# Delta-doped (AlGa)₂O₃/Ga₂O₃ MODFET: which way does the threshold move when I change one thing?

I have a model of a modulation-doped β-(AlGa)₂O₃/Ga₂O₃ transistor. From the gate downwards it consists of:

- a barrier of total thickness $d$ = 25 nm,
- inside it, at depth $d_\delta$ = 20 nm below the gate, a doping plane with $N_\delta$ = 5 × 10¹² cm⁻² donors,
- an undoped Ga₂O₃ channel and buffer below the barrier.

I assume a gate barrier height $\phi_b$ = 1.4 V and a conduction-band offset $\Delta E_c$ = 0.4 eV. Starting from this device each time, I make one change:

1. 10 percent more donors in the plane.
2. The plane moves 2 nm towards the gate, with $d$ unchanged.
3. 2 nm of undoped barrier is inserted between plane and channel.
4. The barrier is recessed by 5 nm from the top before the gate is placed.
5. The same donors are spread evenly from the gate down to depth $d_\delta$.
6. The band offset grows by 0.1 eV, with $\phi_b$ unchanged.

What happens to the threshold voltage, and to the channel density at zero gate voltage? I would like to see the sign before the arithmetic. Changes 2 and 3 puzzle me most, since both give the same thicker spacer.

---

## Answer

**Weigh each donor by its distance from the gate.** That weight, together with $\phi_b-\Delta E_c/q$, sets the threshold. The distance from gate to channel sets how many electrons each volt above threshold brings in.

So changes 1 and 6 make the threshold more negative and add electrons. Changes 2, 4 and 5 make it more positive and remove electrons. Change 3 leaves the threshold where it is, yet still removes electrons.

### The result to reason with

Let $x$ be the depth below the gate, and count energies from the Fermi level of the grounded channel. The premises are:

- All donors are ionized, and the barrier holds no mobile electrons.
- The interface carries no fixed charge, and the buffer has neither net charge nor field.
- Barrier and channel share one permittivity $\varepsilon$.
- States below the Fermi level are full and those above it are empty.

With $N(x)$ donors per volume and $n_s$ channel electrons per area, Gauss's law gives the field in the barrier, counted positive towards the channel:

$$\varepsilon\,\mathcal E(x)=q\,n_s-q\int_x^d N(x')\,dx'.$$

The band edge has slope $dE_c/dx=q\mathcal E$. Integrating from gate to interface, and exchanging the order of the double integral, gives

$$E_c(d^-)-E_c(0)=\frac{q^2}{\varepsilon}\left[n_s d-\int_0^d x\,N(x)\,dx\right].$$

At the gate, $E_c(0)=q\phi_b-qV_G$. On the barrier side of the interface, $E_c(d^-)=\Delta E_c-u$, where $u$ is the height of the Fermi level above the channel's band edge at the interface. Filling the channel raises $u$. I model this by a straight line, $u=q^2\,\Delta d\,n_s/\varepsilon$, with an assumed $\Delta d$ = 3 nm that stays fixed in all six changes. Inserting both ends gives, for $V_G\ge V_{th}$,

$$q\,n_s=\frac{\varepsilon\,(V_G-V_{th})}{d+\Delta d},\qquad V_{th}=\phi_b-\frac{\Delta E_c}{q}-\frac{q}{\varepsilon}\int_0^d x\,N(x)\,dx .$$

Below threshold $n_s=0$. The integral is the donors' weight. For a plane it is $N_\delta d_\delta$, so

$$V_{th}=\phi_b-\frac{\Delta E_c}{q}-\frac{qN_\delta d_\delta}{\varepsilon}.$$

For a uniform density $N_d$ from the gate down to depth $d_d$, it is $N_d d_d^2/2$, so the last term becomes $qN_d d_d^2/(2\varepsilon)$.

### Reasoning: the signs

**1. More donors.** The weight grows, so $V_{th}$ falls. At fixed $V_G$, the channel receives a fraction $d_\delta/(d+\Delta d)$ of the added electrons, and the gate takes the rest. The *relative* gain in $n_s$ can still exceed the relative gain in donors. At $V_G=0$,

$$n_s\propto \frac{qN_\delta d_\delta}{\varepsilon}-\left(\phi_b-\frac{\Delta E_c}{q}\right),$$

and here the bracket is positive. A fixed amount is subtracted from a term that grows with $N_\delta$, so the difference grows faster in proportion.

**2. Plane towards the gate.** Each donor keeps its charge but loses weight. $V_{th}$ rises, and $n_s$ falls. Since the threshold contains the product $N_\delta d_\delta$, a given percentage off the depth acts like the same percentage off the donor density.

**3. Extra spacer below the plane.** The donors stay at the same distance from the gate, so $V_{th}$ does not move. The channel is now farther from the gate, so each volt above threshold brings in fewer electrons. This resolves the puzzle about 2 and 3: the spacer alone does not fix the threshold. You also have to know whether the plane or the channel moved.

Inserting spacer below the plane (change 3) is compared here with moving the plane up (change 2): the plot shows $n_s$ against $V_G$ for both and for the starting device, with $N_\delta$ = 5 × 10¹² cm⁻², $\phi_b$ = 1.4 V and $\Delta E_c$ = 0.4 eV held fixed. Change 3 starts from the same threshold as the original device but rises less steeply, while change 2 shifts the line to the right without changing its slope. At $V_G=0$ both lie below the starting device, change 2 by more.

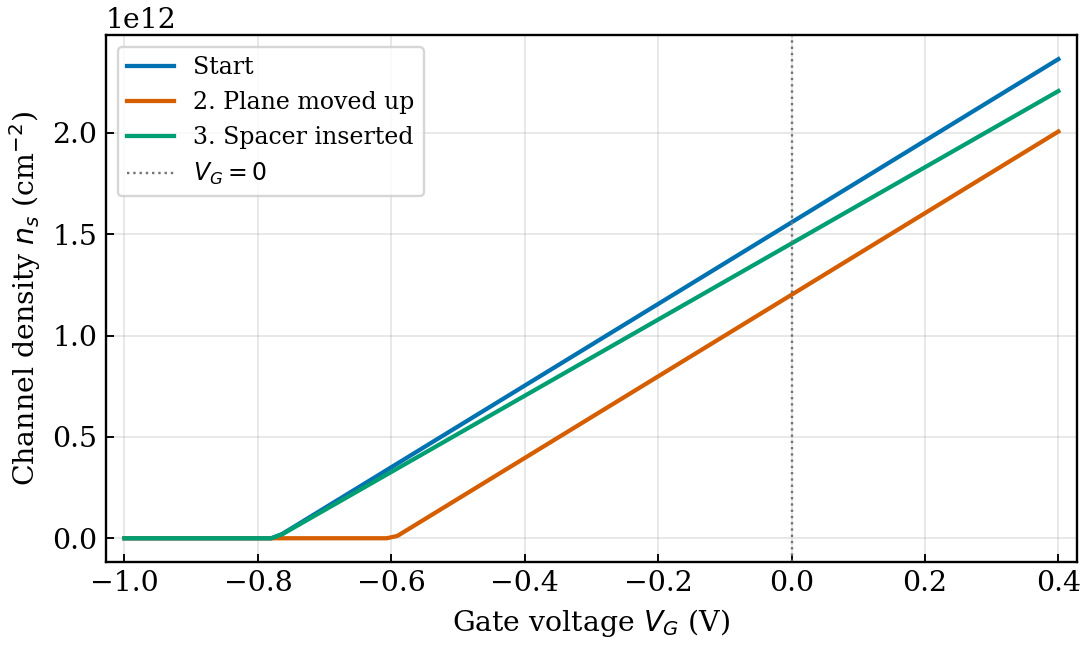

**4. Recess.** Two effects compete. The donors lose weight, which raises $V_{th}$. The gate also comes closer to the channel, which steepens $n_s(V_G)$. To see which wins at zero gate voltage, write the spacer as $s=d-d_\delta$, hold it fixed, and differentiate:

$$\left.\frac{\partial n_s}{\partial d}\right|_{s,V_G}=\frac{N_\delta-n_s}{d+\Delta d}.$$

While the channel holds fewer electrons than the plane has donors, a thinner barrier means fewer electrons. The field explains this: between gate and plane it is proportional to $n_s-N_\delta$, so it points towards the gate, and the band edge falls on the way down. Removing part of that layer removes part of the fall.

**5. Spread donors.** Their mean distance from the gate drops from $d_\delta$ to $d_\delta/2$. The doping term halves, so $V_{th}$ rises by half of that term.

**6. Larger offset.** With $\phi_b$ fixed, the channel's band edge sits lower relative to the barrier's. $V_{th}$ falls by the added offset divided by $q$, and $n_s$ rises. The condition on $\phi_b$ matters: if $q\phi_b$ rose by the same amount as $\Delta E_c$, the two shifts would cancel.

### Calculation: the sizes

For the permittivity I use the static relative value 10.2 of Ga₂O₃ along a*, from RF capacitance at room temperature (listed by Gopalan 2020). I assume that the layers are stacked along a* and that the barrier has the same value.

For the starting device the doping term is $qN_\delta d_\delta/\varepsilon$ = 1.77 V, so

$$V_{th}=\phi_b-\Delta E_c/q-qN_\delta d_\delta/\varepsilon$$

comes to −0.774 V. The channel is therefore populated at $V_G=0$, with $n_s$ = 1.56 × 10¹² cm⁻².

Replacing one entry at a time gives the table. The slope is $dn_s/dV_G=\varepsilon/[q(d+\Delta d)]$ above threshold, and the last two columns refer to $V_G=0$.

| Device | $V_{th}$ (V) | Shift (V) | Slope (cm⁻² V⁻¹) | $n_s$ (cm⁻²) | Change in $n_s$ (%) |
|---|---|---|---|---|---|
| Start | −0.774 | 0 | 2.01 × 10¹² | 1.56 × 10¹² | 0 |
| 1. More donors | −0.951 | −0.177 | 2.01 × 10¹² | 1.92 × 10¹² | 22.9 |
| 2. Plane moved up | −0.597 | 0.177 | 2.01 × 10¹² | 1.20 × 10¹² | −22.9 |
| 3. Spacer inserted | −0.774 | 0 | 1.88 × 10¹² | 1.45 × 10¹² | −6.67 |
| 4. Recess | −0.331 | 0.444 | 2.45 × 10¹² | 8.10 × 10¹¹ | −48.0 |
| 5. Donors spread | 0.113 | 0.887 | 2.01 × 10¹² | 0 | −100 |
| 6. Larger offset | −0.874 | −0.100 | 2.01 × 10¹² | 1.76 × 10¹² | 12.9 |

Three entries deserve a closer look.

**Changes 1 and 2 mirror each other.** The threshold shifts are equal and opposite, because one raises $N_\delta d_\delta$ by the same amount as the other lowers it. The relative change in $n_s$ is larger than that in $N_\delta$ by the factor $(qN_\delta d_\delta/\varepsilon)/|V_{th}|$ = 2.29. The threshold is the difference between two larger terms, and that difference is what feeds the channel at zero gate voltage.

**Change 4 can be pushed to normally-off.** Setting $V_{th}=0$ requires the plane to lie at depth

$$d_\delta=\frac{\varepsilon}{qN_\delta}\left(\phi_b-\frac{\Delta E_c}{q}\right)$$

below the gate. That is 11.3 nm, or a recess of 8.73 nm from the starting surface.

**Change 5 gets there without a recess.** The threshold is positive, so the channel is empty at $V_G=0$. The number of donors is the same as before, but half of their weight is gone.

### How far up does the straight line go?

The premise of an empty barrier needs its own check. With $n_s<N_\delta$, the barrier's band edge is lowest at the doping plane, where it lies at

$$E_c(d_\delta)=\Delta E_c-\frac{q^2n_s(s+\Delta d)}{\varepsilon}.$$

If no donor state lies below this edge, the plane stays empty as long as the edge is above the Fermi level. This holds for

$$n_s<n_{lim}=\frac{\varepsilon\,\Delta E_c}{q^2(s+\Delta d)}.$$

For the starting device $n_{lim}$ is 2.82 × 10¹² cm⁻², reached at $V_G$ = 0.626 V. Every populated device in the table is below its own limit at $V_G=0$.

The limit responds differently from the threshold:

- **More donors or a recess (1, 4):** no change, since neither $N_\delta$ nor $d$ appears apart from the spacer. More donors shift the line $n_s(V_G)$ but do not raise the density at which this premise ends.
- **A thicker spacer (2, 3):** the limit falls to 2.25 × 10¹² cm⁻² in both cases. Here the two changes do agree.
- **A larger offset (6):** the limit rises to 3.52 × 10¹² cm⁻². It would rise equally if $\phi_b$ increased along with the offset and left the threshold alone.

So ask three questions of any further change. Does it alter the donors' distance-weighted sum or $\phi_b-\Delta E_c/q$? Then the threshold moves. Does it alter the distance from gate to channel? Then the slope changes. Does it alter the spacer or the offset? Then the end of the safe range moves.